## Appendix. The concentration limit for cell-free solidification with solute trapping

A melt of a host element and one solute freezes at the speed $V$. The problems below find the highest solute concentration at which the front stays planar. The front is called cell-free when no infinitesimal sinusoidal corrugation of it grows. The premises are the following.

1. Concentrations are atom fractions and are small compared with one. Both phases are ideal solutions with the same atomic density $N$. The equilibrium partition coefficient $k_e$ is a constant with $0<k_e<1$.
2. The solute diffuses in the liquid with a constant coefficient $D$ and is immobile in the solid. The liquid is at rest, is unbounded, and has the concentration $C_0$ far from the front.
3. The temperature is uniform and constant. Thermal gradients and the release of latent heat are left out.
4. The partition coefficient $k$ and the kinetic liquidus slope $m$ take the values that belong to the mean speed $V$. They are frozen at these values while the front is perturbed.

The concentrations on the solid and liquid sides of the interface are $C_S$ and $C_L$, and $k=C_S/C_L$.

### Problem 1. Trapping in continuous growth

In the continuous growth model the solute crosses the interface from solid to liquid with the net flux $NV_D(C_S-k_eC_L)$. This flux vanishes at equilibrium partitioning, and the constant $V_D$ is called the diffusive speed. Find $k$ as a function of $v=V/V_D$.

**Solution.** The advancing front sweeps up solute at the rate $NVC_L$ per unit area and leaves $NVC_S$ in the solid. The difference has to be returned to the liquid by the flux across the interface:

$$
V(C_L-C_S)=V_D(C_S-k_eC_L).
$$

Division by $V_DC_L$ gives $v(1-k)=k-k_e$, so that

$$
k=\frac{k_e+v}{1+v},\qquad 1-k=\frac{1-k_e}{1+v}. \tag{A1}
$$

The coefficient rises monotonically from $k_e$ at rest towards one for $v\gg1$. The fraction $1-k$ that the front rejects falls as $1/v$ in that limit.

### Problem 2. The temperature of the moving interface

Let the normal speed of the front be $V_n=-\beta\,\Delta G/\Delta S$. Here $\Delta G$ is the change of free energy per mole of solid formed, evaluated at the composition of the solid (the convention without solute drag), $\Delta S>0$ is the molar entropy of fusion of the host, and $\beta>0$ is a kinetic coefficient. A curvature $\kappa$, counted positive where the solid bulges into the liquid, adds $\Delta S\,\Gamma\kappa$ to $\Delta G$; this defines the Gibbs–Thomson coefficient $\Gamma$. Find the interface temperature to first order in $C_L$.

**Solution.** Let $T_M$ be the melting point of the host and $R$ the gas constant. Near $T_M$ the chemical potentials of host and solute change on freezing by

$$
\Delta\mu_{\rm h}=\Delta S\,(T-T_M)+RT\ln\frac{1-C_S}{1-C_L},\qquad
\Delta\mu_{\rm s}=RT\ln\frac{k}{k_e}.
$$

Form $\Delta G=(1-C_S)\Delta\mu_{\rm h}+C_S\Delta\mu_{\rm s}+\Delta S\,\Gamma\kappa$ and keep the terms of first order in $C_L$ and $T-T_M$:

$$
\Delta G=\Delta S\,(T-T_M+\Gamma\kappa)+RT_MC_Lf,\qquad
f=1-k+k\ln\frac{k}{k_e}.
$$

With $M=RT_M/\Delta S$ the kinetic law becomes

$$
T=T_M+mC_L-\Gamma\kappa-\frac{V_n}{\beta},\qquad m(V)=-Mf. \tag{A2}
$$

At rest $f=1-k_e$, so the equilibrium liquidus slope is $m_e=-M(1-k_e)$. Since $df/dk=\ln(k/k_e)$ is positive for $k>k_e$, the slope is negative at every speed and its magnitude grows with $V$. For $v\gg1$ it saturates at $|m|=M\ln(1/k_e)$.

### Problem 3. The planar steady state

Find the concentration ahead of a planar front in steady motion, its gradient at the front, and the excess solute stored in the liquid.

**Solution.** Use the frame that moves with the front, with the liquid at $z>0$. The diffusion equation and the solute balance at the interface are

$$
\frac{\partial C}{\partial t}=D\nabla^2C+V\frac{\partial C}{\partial z},\qquad
-D\frac{\partial C}{\partial n}=(1-k)V_nC_L, \tag{A3}
$$

where the normal points into the liquid. The stationary solution that tends to $C_0$ is

$$
\bar C(z)=C_0\left[1+\frac{1-k}{k}\,e^{-Vz/D}\right].
$$

Hence $C_L=C_0/k$ and $C_S=C_0$: the solid receives the concentration of the distant melt. The gradient at the front is

$$
G_c=-\frac{(1-k)VC_0}{kD}. \tag{A4}
$$

Both $m$ and $G_c$ are negative, so $mG_c>0$. By (A2), the uniform temperature that sustains this state is $T_M+mC_0/k-V/\beta$. The stored excess is

$$
\int_0^\infty(\bar C-C_0)\,dz=C_0L,\qquad L=\frac{(1-k)D}{kV}.
$$

The boundary layer, of thickness $D/V$, thus holds in excess as much solute as a layer of thickness $L$ of the distant melt.

### Problem 4. The dispersion relation

Displace the front to $z=\zeta=\delta\,e^{\sigma t}\cos qx$ with $q>0$. Find the equation for the growth rate $\sigma$ to first order in $\delta$.

**Solution.** Write $C=\bar C(z)+a\,e^{\sigma t-pz}\cos qx$ with $\operatorname{Re}p>0$, so that the disturbance decays into the liquid. The diffusion equation requires

$$
\sigma=D(p^2-q^2)-Vp.
$$

At the displaced front the concentration changes with the amplitude $c=a+G_c\delta$. To first order the normal speed is $V+\sigma\zeta$, the curvature is $q^2\zeta$, and the normal derivative equals $\partial/\partial z$. With $\bar C''(0)=-VG_c/D$ and $k$ frozen, the balance in (A3) gives

$$
Dpa+VG_c\delta=(1-k)\left(Vc+\frac{C_0}{k}\sigma\delta\right).
$$

Insert $a=c-G_c\delta$, and use $(1-k)C_0/k=-DG_c/V$ from (A4). Then

$$
c=G_c\delta\,\frac{p-V/D-\sigma/V}{p-(1-k)V/D}.
$$

The temperature at the displaced front is unchanged and $m$ is frozen, so (A2) gives $mc=(\Gamma q^2+\sigma/\beta)\delta$. Elimination of $c$ yields

$$
\Gamma q^2+\frac{\sigma}{\beta}=mG_c\,\frac{p-V/D-\sigma/V}{p-(1-k)V/D}. \tag{A5}
$$

Introduce $Q=qD/V$, $s=\sigma D/V^2$ and $u=pD/V-1$. The diffusion equation becomes $s=u(u+1)-Q^2$, and the fraction in (A5) becomes $(u-s)/(u+k)=(Q^2-u^2)/(u+k)$. After division by $mG_c$ the dispersion relation reads

$$
F(s)\equiv AQ^2+Bs-\frac{Q^2-u^2}{u+k}=0,\qquad
u=\sqrt{\tfrac14+Q^2+s}-\tfrac12, \tag{A6}
$$

with the principal square root and the two positive numbers

$$
A=\frac{\Gamma Vk}{D|m|C_0(1-k)},\qquad B=\frac{Vk}{\beta|m|C_0(1-k)}.
$$

### Problem 5. The condition for stability

Show that a root of (A6) with $\operatorname{Re}s\ge0$ is real. Then find the condition under which no wave number grows, and the band of growing wave numbers when that condition is violated.

**Solution.** For $\operatorname{Re}s\ge0$ the square root in (A6) has a real part above $1/2$, so $\operatorname{Re}u>0$. Use the identities

$$
\frac{Q^2-u^2}{u+k}=k-u+\frac{Q^2-k^2}{u+k},\qquad
\operatorname{Im}s=(2\operatorname{Re}u+1)\operatorname{Im}u.
$$

They give

$$
\operatorname{Im}F=\left[B(2\operatorname{Re}u+1)+1+\frac{Q^2-k^2}{|u+k|^2}\right]\operatorname{Im}u.
$$

Because $|u+k|>k$, the bracket is positive. A root therefore has $\operatorname{Im}u=0$, and $s$ is real: under premises 1 to 4 there is no growing oscillation.

For real $s\ge0$, $u$ increases with $s$, and

$$
\frac{d}{du}\,\frac{Q^2-u^2}{u+k}=-\frac{u^2+2uk+Q^2}{(u+k)^2}<0.
$$

So $F$ increases with $s$, and it does so without bound. A positive root exists precisely when $F(0)<0$. At $s=0$ write $u=u_0$, where $Q^2=u_0(1+u_0)$. Then

$$
F(0)=Q^2\left[A-\frac{1}{(1+u_0)(u_0+k)}\right]. \tag{A7}
$$

The subtracted fraction decreases with $Q$ and approaches its upper bound $1/k$ as $Q\to0$. Hence no wave number grows if $Ak\ge1$, and long waves grow if $Ak<1$. With the definition of $A$, the front is cell-free for

$$
C_0\le C^*=\frac{\Gamma Vk^2}{D|m|(1-k)}. \tag{A8}
$$

This is the absolute-stability condition of Mullins and Sekerka, solved for the concentration. It does not contain $\beta$, because the kinetic term vanishes at $s=0$.

For $r=C_0/C^*>1$ one has $A=1/(rk)$, and the bracket in (A7) vanishes at $(1+u_c)(u_c+k)=rk$. The growing corrugations are those with wavelengths above

$$
\lambda_c=\frac{2\pi D}{V\sqrt{u_c(1+u_c)}},\qquad
u_c=\frac{\sqrt{(1+k)^2+4k(r-1)}-(1+k)}{2}. \tag{A9}
$$

If premise 3 is relaxed to a fixed temperature gradient $G>0$ that travels with the mean front, the left side of (A5) gains the term $G$. This adds the positive constant $G/(mG_c)$ to $F$ and changes neither its imaginary part nor its monotonic rise. Condition (A8) then remains sufficient for stability.

### Problem 6. The limit as a function of speed

Combine (A8) with the trapping law. Find the limiting forms of $C^*(V)$ and show that $C^*$ increases with $V$.

**Solution.** From (A1), $k^2/(1-k)=(k_e+v)^2/[(1-k_e)(1+v)]$. Cells are therefore absent for $C_0$ below

$$
\boxed{\,C^*(V)=\frac{\Gamma V\,(k_e+v)^2}{D\,|m(V)|\,(1-k_e)(1+v)}\,},\qquad v=\frac{V}{V_D}, \tag{A10}
$$

with $m(V)$ from (A2). The result holds under premises 1 to 4. Premise 1 applies to the liquid at the front, so it requires $C^*/k\ll1$.

For $v\ll k_e$ the limit is linear in $V$ and reduces to its value without trapping,

$$
C_e^*=\frac{\Gamma Vk_e^2}{D|m_e|(1-k_e)}.
$$

At any speed, trapping multiplies this value by

$$
\frac{C^*}{C_e^*}=\left(\frac{k}{k_e}\right)^2(1+v)\,\frac{|m_e|}{|m|}. \tag{A11}
$$

For $k_e\ll v\ll1$ one has $k\simeq v$, and $C^*\simeq\Gamma V^3/(DV_D^2|m|)$, a cubic law reduced by the growth of $|m|$. For $v\gg1$ the slope saturates at $M\ln(1/k_e)$ and the limit grows as $V^2$:

$$
C^*\simeq\frac{\Gamma V^2}{DV_D\,|m_e|\ln(1/k_e)}. \tag{A12}
$$

One power of $V$ is the explicit factor in (A8), and the other comes from the rejected fraction $1-k\propto1/V$.

The local exponent $n=d\ln C^*/d\ln V$ follows from $df/dk=\ln(k/k_e)$ and $dk/dv=(1-k)/(1+v)$:

$$
n=1+\frac{2v}{k_e+v}-\frac{v}{1+v}-\frac{v}{1+v}\,\frac{(1-k)\ln(k/k_e)}{f}. \tag{A13}
$$

Since $v/(1+v)<k$ and $k\ln(k/k_e)<f$, the two subtracted terms are smaller than $k$ and $1-k$ respectively. Their sum is below one, so $n>0$. Each concentration $C_0$ thus has a single threshold speed, above which the front is cell-free.

### Problem 7. Gold in silicon

A gold-implanted silicon layer is melted by a laser pulse and resolidifies at $V=$ 8 m/s. Represent it by a model melt with the assumed round parameters in the table. All results below belong to this model.

| Parameter | Assumed value |
|---|---|
| $k_e$ | 10⁻⁵ |
| $V_D$ | 300 m/s |
| $D$ | 2 × 10⁻⁸ m²/s |
| $\Gamma$ | 2 × 10⁻⁷ K m |
| $M$ | 500 K |
| $N$ | 5 × 10²² cm⁻³ |

Find the cell-free limit, its enhancement by trapping and its dependence on speed. Decide whether gold densities of 10¹⁸ cm⁻³ and 2 × 10¹⁹ cm⁻³ can be grown in with a planar front.

**Solution.** The reduced speed is $v=$ 0.0267, which lies in the range $k_e\ll v\ll1$. Equation (A1) gives $k=$ 0.0260. Equation (A2) gives $f=$ 1.18 and $|m|=$ 589 K per unit atom fraction. The boundary layer has the thickness $D/V=$ 2.50 nm, and the steady state presupposes that it has collected the gold of a layer of melt of thickness $L=$ 93.7 nm.

From (A10) the limit is $C^*=$ 9.41 × 10⁻⁵, which is a gold density of $NC^*=$ 4.71 × 10¹⁸ cm⁻³. At this limit the liquid at the front contains 0.362 atomic percent of gold, in keeping with premise 1. By (A11), trapping raises the limit by a factor of 5.9 × 10⁶, which comes mainly from $(k/k_e)^2=$ 6.8 × 10⁶.

Equation (A13) gives the local exponent $n=$ 2.80, between the quadratic and the cubic law. Halving and doubling the speed changes the limit as follows.

| $V$ (m/s) | $k$ | $\lvert m\rvert$ (K) | $NC^*$ (cm⁻³) |
|---|---|---|---|
| 4 | 0.0132 | 541 | 6.50 × 10¹⁷ |
| 8 | 0.0260 | 589 | 4.71 × 10¹⁸ |
| 16 | 0.0506 | 691 | 3.13 × 10¹⁹ |

At $v=1$ the formula already returns $C^*=$ 0.51, and it rises further with speed. For these parameters the quadratic branch (A12) therefore lies outside the dilute range of premise 1.

The speed $V$ is varied in the figure, with the assumed parameters held fixed, to compare the limit $NC^*$, below which the front is cell-free, with its value $NC_e^*$ without trapping. The two follow the same linear law at low speed and part around $v=k_e$, or $V=$ 0.003 m/s, beyond which trapping steepens the limit to a nearly cubic law. The horizontal lines mark the gold densities of 10¹⁸ cm⁻³ and 2 × 10¹⁹ cm⁻³, and each crosses $NC^*$ at its threshold speed.

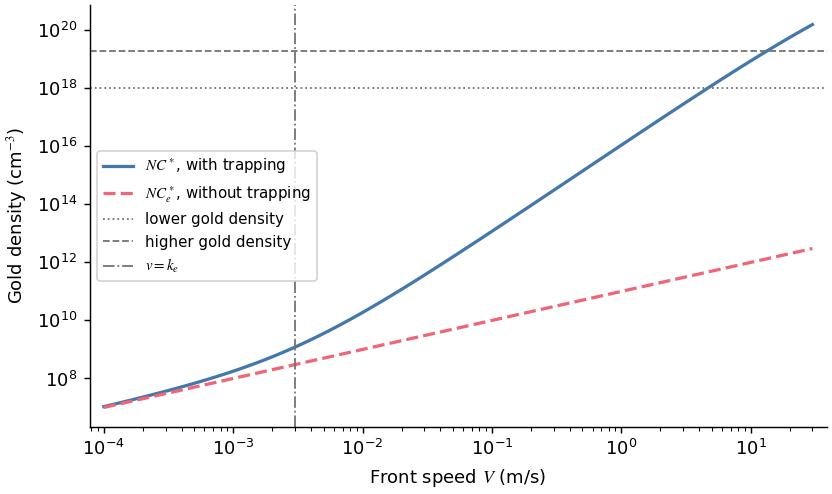

The density of 10¹⁸ cm⁻³ has $r=$ 0.212. It is below the limit, and the front is cell-free. The density of 2 × 10¹⁹ cm⁻³ has $r=$ 4.25, with 1.54 atomic percent of gold in the liquid at the front. It is above the limit, and by (A9) corrugations with wavelengths above $\lambda_c=$ 54.7 nm grow. Solving $C^*(V)=C_0$ for this density shows that the model front becomes cell-free when its speed is raised from 8 m/s to above 13.5 m/s.